Dear colleague,

The Compton profile of an equally occupied hydrogenic subshell follows in closed form from the momentum wave functions of its orbitals. I derive the wave function for any bound orbital $\psi_{nlm}$ and the profile for any equally occupied subshell, and then apply the results to a model of the carbon K shell in graphite.

## Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, momenta in $\hbar/a_0$ and energies in hartrees. A photon of energy $E$ has momentum $\alpha E$, where $\alpha$ is the fine-structure constant. The general results rest on three premises.

1. The electron is nonrelativistic and moves in the potential $-Z/r$ of a fixed point nucleus. $Z$ may be any positive number, so a screened charge can later take its place.
2. The scattering is impulsive. The photon gives momentum $\mathbf k$ and energy $\omega$ to one electron, whose potential energy does not change during the collision. Each initial momentum contributes with its probability in the bound state.
3. The $2l+1$ orbitals of a subshell are equally occupied, as they are in an $s$ subshell or a closed one.

The normalized bound states of premise 1 are $\psi_{nlm}=R_{nl}(r)Y_{lm}(\hat{\mathbf r})$, with

$$R_{nl}=N_{nl}\,(2p_0r)^l e^{-p_0r}L_\nu^{2l+1}(2p_0r),\qquad N_{nl}^2=\frac{(2p_0)^3\,\nu!}{2n\,(n+l)!}. \tag{1}$$

Here $p_0=Z/n$, $\nu=n-l-1$ and $N_{nl}>0$. The Laguerre and Gegenbauer polynomials are defined by their generating functions,

$$\sum_{\nu=0}^\infty L_\nu^{b}(x)\,t^\nu=\frac{e^{-xt/(1-t)}}{(1-t)^{b+1}},\qquad \sum_{\nu=0}^\infty C_\nu^{\lambda}(u)\,t^\nu=\frac{1}{(1-2ut+t^2)^{\lambda}}. \tag{2}$$

The momentum wave function is

$$\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r. \tag{3}$$

By Parseval's theorem the momentum density $\rho=|\phi|^2$ integrates to one.

## What your spectrometer selects

Put the $z$ axis along $\mathbf k$. By premise 2 the energy transfer equals the change in kinetic energy, $\omega=\tfrac12(\mathbf p+\mathbf k)^2-\tfrac12p^2=\tfrac12k^2+kp_z$. When you fix $k$ and $\omega$, you therefore select electrons whose $p_z$ equals

$$q=\frac{\omega}{k}-\frac k2. \tag{4}$$

The distribution of energy transfers at fixed $\mathbf k$ is

$$\int\rho(\mathbf p)\,\delta\!\left(\omega-\tfrac12k^2-kp_z\right)d^3p=\frac{J(q)}{k},\qquad J(q)=\iint\rho(p_x,p_y,q)\,dp_x\,dp_y. \tag{5}$$

This defines the Compton profile $J$, which has unit area per electron. For an isotropic density, use polar coordinates in the plane $p_z=q$. There $p^2=p_\perp^2+q^2$, so $p_\perp dp_\perp=p\,dp$ and

$$J(q)=2\pi\int_{|q|}^\infty\rho(p)\,p\,dp. \tag{6}$$

## The momentum wave function

**Angular part.** Insert the plane-wave expansion

$$e^{-i\mathbf p\cdot\mathbf r}=4\pi\sum_{l,m}(-i)^l j_l(pr)\,Y_{lm}(\hat{\mathbf p})\,Y_{lm}^*(\hat{\mathbf r})$$

into (3), where $j_l$ is the spherical Bessel function. Orthonormality of the spherical harmonics leaves one term:

$$\phi_{nlm}=(-i)^lF_{nl}(p)\,Y_{lm}(\hat{\mathbf p}),\qquad F_{nl}=\sqrt{\frac2\pi}\int_0^\infty r^2j_l(pr)\,R_{nl}(r)\,dr. \tag{7}$$

**A basic integral.** Since $j_0(x)=\sin x/x$, we have for $s>0$

$$\int_0^\infty r\,e^{-sr}j_0(pr)\,dr=\frac1p\,\mathrm{Im}\,\frac{1}{s-ip}=\frac1{s^2+p^2}.$$

Rayleigh's formula, written for derivatives with respect to $p$, is $r^lj_l(pr)=(-p)^l(p^{-1}\partial_p)^lj_0(pr)$. Apply this operator to both sides, noting that $p^{-1}\partial_p=2\,\partial/\partial(p^2)$:

$$\int_0^\infty r^{l+1}e^{-sr}j_l(pr)\,dr=\frac{(2p)^l\,l!}{(s^2+p^2)^{l+1}}.$$

Acting with $-\partial_s$ supplies the further power of $r$ that (7) requires:

$$\int_0^\infty r^{l+2}e^{-sr}j_l(pr)\,dr=\frac{2s\,(2p)^l\,(l+1)!}{(s^2+p^2)^{l+2}}. \tag{8}$$

**The Laguerre polynomial.** By (1) and (7), $F_{nl}=\sqrt{2/\pi}\,N_{nl}(2p_0)^lA_\nu$, where

$$A_\nu=\int_0^\infty r^{l+2}e^{-p_0r}L_\nu^{2l+1}(2p_0r)\,j_l(pr)\,dr.$$

I treat $p_0$ as a fixed parameter, form the series $\sum_\nu A_\nu t^\nu$, and put $p_0=Z/n$ after the coefficient has been extracted. Sum and integral may be exchanged for $|t|<1/3$. The reason is that $|L_\nu^b(x)|\le L_\nu^b(-x)$ for $x\ge0$, and by (2) the series of these bounds grows with $r$ at an exponential rate below $p_0$.

The exponential in (2) combines with $e^{-p_0r}$ to give $e^{-sr}$, with $s=p_0(1+t)/(1-t)$. For this $s$,

$$s^2+p^2=\frac{(p^2+p_0^2)(1-2ut+t^2)}{(1-t)^2},\qquad u=\frac{p^2-p_0^2}{p^2+p_0^2}. \tag{9}$$

Now use (8). The generating function contributes $(1-t)^{-2l-2}$, the factor $s$ contributes $(1+t)/(1-t)$, and the denominator contributes $(1-t)^{2l+4}$. Their product is $1-t^2$, so

$$\sum_\nu A_\nu t^\nu=\frac{2p_0\,(2p)^l\,(l+1)!}{(p^2+p_0^2)^{l+2}}\;\frac{1-t^2}{(1-2ut+t^2)^{l+2}}. \tag{10}$$

**The Gegenbauer polynomial.** Apply $\lambda+t\,\partial_t$ to the second series in (2):

$$\sum_\nu(\nu+\lambda)\,C_\nu^\lambda(u)\,t^\nu=\frac{\lambda\,(1-t^2)}{(1-2ut+t^2)^{\lambda+1}}.$$

For $\lambda=l+1$ we have $\nu+\lambda=n$. The coefficient of $t^\nu$ in the last fraction of (10) is then $n\,C_\nu^{l+1}(u)/(l+1)$, which gives

$$A_\nu=\frac{2np_0\,(2p)^l\,l!}{(p^2+p_0^2)^{l+2}}\,C_\nu^{l+1}(u). \tag{11}$$

Restoring the prefactor yields the radial momentum wave function of every bound state:

$$\boxed{F_{nl}(p)=2^{2l+2}\,l!\,\sqrt{\frac{2n\,\nu!}{\pi\,(n+l)!}}\;\frac{p_0^{\,l+5/2}\,p^l}{(p^2+p_0^2)^{l+2}}\;C_\nu^{l+1}\!\left(\frac{p^2-p_0^2}{p^2+p_0^2}\right)} \tag{12}$$

**The tail.** As $p\to\infty$, $u\to1$. Both series in (2) reduce to $(1-t)^{-2l-2}$ when $x=0$, $b=2l+1$, $u=1$ and $\lambda=l+1$. Hence $C_\nu^{l+1}(1)=L_\nu^{2l+1}(0)=\binom{n+l}{\nu}$, which is not zero. Near the nucleus (1) gives $R_{nl}\simeq c_{nl}r^l$, with $c_{nl}=N_{nl}(2p_0)^l\binom{n+l}{\nu}$. Using $np_0=Z$ in (11), we find

$$F_{nl}(p)\simeq\sqrt{\frac2\pi}\;\frac{2^{l+1}\,l!\,Z\,c_{nl}}{p^{\,l+4}}\qquad(p\to\infty). \tag{13}$$

The power of the tail is set by $l$. Its amplitude is set by the charge and by the leading coefficient of the orbital at the nucleus.

## The profile of any subshell

By premise 3 and the addition theorem, $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$, the density per electron is isotropic: $\rho=F_{nl}^2/4\pi$. Equation (6) becomes

$$J_{nl}(q)=\frac12\int_{|q|}^\infty F_{nl}^2(p)\,p\,dp. \tag{14}$$

Change the variable to $u$. From (9),

$$p^2=p_0^2\,\frac{1+u}{1-u},\qquad p^2+p_0^2=\frac{2p_0^2}{1-u},\qquad p\,dp=\frac{p_0^2\,du}{(1-u)^2}.$$

Inserting (12) and collecting powers gives

$$J_{nl}(q)=\frac{4^l\,n\,\nu!\,(l!)^2}{\pi p_0\,(n+l)!}\int_{u_q}^1(1+u)^l(1-u)^{l+2}\left[C_\nu^{l+1}(u)\right]^2du, \tag{15}$$

where $u_q=(q^2-p_0^2)/(q^2+p_0^2)$. The integrand is a polynomial, so the profile is a rational function of $q^2$. It has the form $p_0^{-1}f(q/p_0)$, so its width is proportional to $Z$ and its height to $1/Z$. Putting (13) into (14) gives the wings:

$$J_{nl}(q)\simeq\frac{4^{l+1}(l!)^2Z^2c_{nl}^2}{2\pi\,(l+3)\,q^{2l+6}}\qquad(|q|\to\infty). \tag{16}$$

## The 1s orbital

For $n=1$ and $l=0$ we have $p_0=Z$, $C_0^1=1$ and $Y_{00}=1/\sqrt{4\pi}$. The integral in (15) equals $(1-u_q)^3/3$, with $1-u_q=2Z^2/(q^2+Z^2)$. Equations (7), (12) and (15) then give

$$\boxed{\phi_{1s}(p)=\frac{2\sqrt2}{\pi}\,\frac{Z^{5/2}}{(p^2+Z^2)^2},\qquad J_{1s}(q)=\frac{8Z^5}{3\pi\,(q^2+Z^2)^3}} \tag{17}$$

The peak height is $8/(3\pi Z)$. The profile falls to half of it where $(1+q^2/Z^2)^3=2$, that is, at $q=\pm q_h$ with

$$q_h=Z\sqrt{2^{1/3}-1}. \tag{18}$$

You can obtain the momentum moments directly from the profile. The average of $|\cos\vartheta|^j$ over a sphere is $1/(j+1)$ for $j\ge0$. With $p_z=p\cos\vartheta$, an isotropic density therefore obeys $\langle p^j\rangle=(j+1)\int_{-\infty}^\infty|q|^jJ(q)\,dq$. For $j=1$,

$$\langle p\rangle=\frac{32Z^5}{3\pi}\int_0^\infty\frac{q\,dq}{(q^2+Z^2)^3}=\frac{32Z^5}{3\pi}\cdot\frac1{4Z^4}=\frac{8Z}{3\pi}. \tag{19}$$

For $j=2$, the substitution $q=Z\tan\chi$ gives

$$\langle p^2\rangle=\frac{8Z^2}{\pi}\int_{-\pi/2}^{\pi/2}\sin^2\chi\,\cos^2\chi\,d\chi=Z^2. \tag{20}$$

## A screened K shell and its neighbour

I now add a fourth premise. The K shell is a spin singlet of two electrons in one $1s$ orbital, $\psi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. The exponent $\zeta$ minimizes their energy in the field of the nuclear charge $Z$ and of each other. Outer electrons and other atoms are left out of this energy.

By (20) the two electrons have kinetic energy $\zeta^2$. Since $\langle1/r\rangle=4\zeta^3\int_0^\infty re^{-2\zeta r}dr=\zeta$, their attraction to the nucleus is $-2Z\zeta$. By Gauss's law, one electron sees the charge cloud of the other as the potential energy $V(r)=[1-(1+\zeta r)e^{-2\zeta r}]/r$. The repulsion is thus

$$4\zeta^3\int_0^\infty r^2e^{-2\zeta r}\,V(r)\,dr=\zeta\left(1-\frac14-\frac18\right)=\frac58\,\zeta.$$

The total energy $\zeta^2-2Z\zeta+5\zeta/8$ is least at $\zeta=Z-5/16$. Both electrons have the same momentum density, so the profile of the shell, with area two, is

$$J_K(q)=\frac{16\,\zeta^5}{3\pi\,(q^2+\zeta^2)^3},\qquad\zeta=Z-\frac5{16}. \tag{21}$$

To carry (21) into a lattice, consider a second atom with the same orbital, displaced by $\mathbf d$. A displacement multiplies $\phi$ by $e^{-i\mathbf p\cdot\mathbf d}$. By Parseval's theorem the overlap of the two orbitals is then the Fourier transform of the one-electron profile. Closing the contour around the triple pole at $q=i\zeta$ gives

$$S=\int_{-\infty}^\infty\tfrac12J_K(q)\,e^{iqd}\,dq=e^{-\zeta d}\left(1+\zeta d+\tfrac13\zeta^2d^2\right). \tag{22}$$

The orthonormal sum and difference of the orbitals have densities $|\phi|^2(1\pm\cos\mathbf p\cdot\mathbf d)/(1\pm S)$. With two electrons in each, the density of the pair is

$$\rho_{\rm pair}=4|\phi|^2\,\frac{1-S\cos\mathbf p\cdot\mathbf d}{1-S^2}.$$

The last factor differs from one by at most $(S+S^2)/(1-S^2)=S/(1-S)$. Because $|\phi|^2$ is nonnegative, (5) carries this bound over to the relative difference between the profile of the pair and $2J_K$, for any direction of $\mathbf k$.

## Carbon in graphite

For carbon, $Z$ = 6 and (21) gives $\zeta$ = 5.6875. The numbers that follow belong to this screened model. The table compares its profile with that of two unscreened electrons, for which $\zeta$ is replaced by $Z$.

| $q$ in $\hbar/a_0$ | Screened $J_K$ in $a_0/\hbar$ | Unscreened $J_K$ in $a_0/\hbar$ |
|---|---|---|
| 0 | 0.298 | 0.283 |
| 2 | 0.210 | 0.206 |
| 4 | 0.0894 | 0.0939 |
| 8 | 0.0113 | 0.0132 |

Screening raises the peak by the factor $Z/\zeta$ = 1.055 and multiplies the coefficient of the $q^{-6}$ wings by $(\zeta/Z)^5$ = 0.765. From (19) and (18), with $\zeta$ for $Z$, the mean momentum is 4.83 $\hbar/a_0$ and the full width at half maximum is $2q_h$ = 5.80 $\hbar/a_0$.

I take a graphite layer to be a honeycomb with the compiled lattice constant $a$ = 2.461 Å (Wikipedia). Nearest neighbours are then $d=a/\sqrt3$ = 1.421 Å apart, so that $\zeta d$ = 15.3. By (22), overlap changes the K-shell profile of such a pair by a fraction of at most 2.2 × 10⁻⁵.

Finally, let your photons arrive with $E_1$ = 60 keV and leave with energy $E_2$ at a scattering angle $\theta$ = 160°. In atomic units,

$$\omega=E_1-E_2,\qquad k=\alpha\sqrt{E_1^2+E_2^2-2E_1E_2\cos\theta}.$$

Since $\cos\theta<0$, $k$ grows and $\omega$ falls as $E_2$ rises, so by (4) each $q$ belongs to a single $E_2$. Solving (4), with the nonrelativistic recoil of premise 2, places $q=0$ at $E_2$ = 48.8 keV. The points $q=+q_h$ and $q=-q_h$ fall at 46.9 keV and 50.7 keV. On your energy axis the model K-shell profile thus has a full width at half maximum of 3.8 keV.

The peak stays at 48.8 keV with or without screening, but screening makes it higher by the factor 1.055 and lowers the wings. The figure shows both carbon profiles, evaluated at the $q$ that (4) assigns to each $E_2$, for $E_1$ = 60 keV and $\theta$ = 160°. The vertical lines mark where the screened profile falls to half its height.

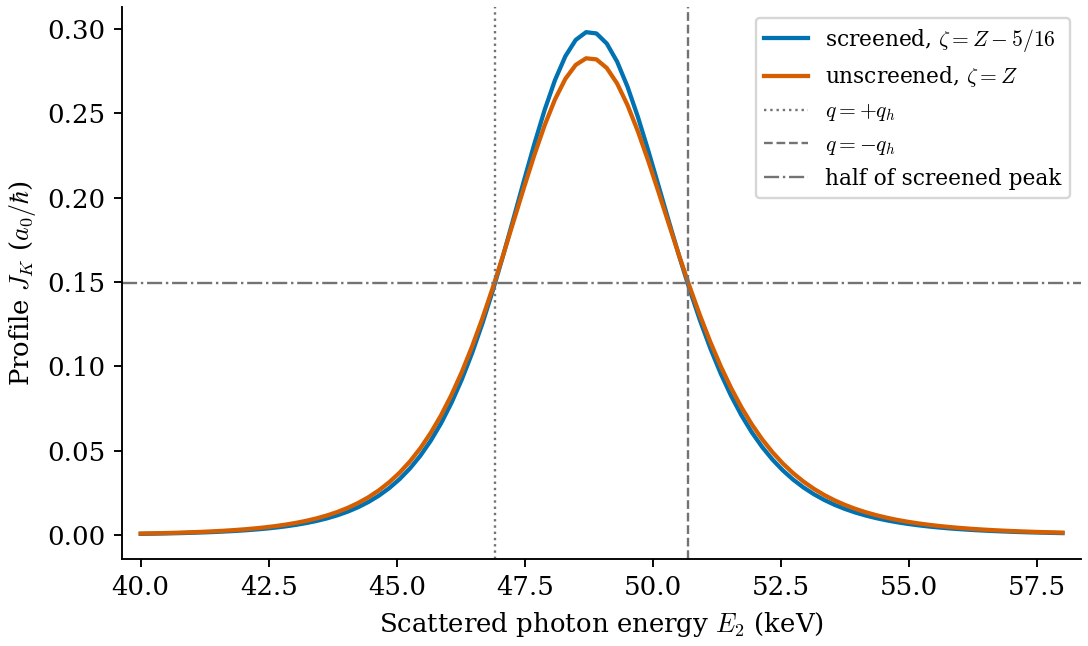

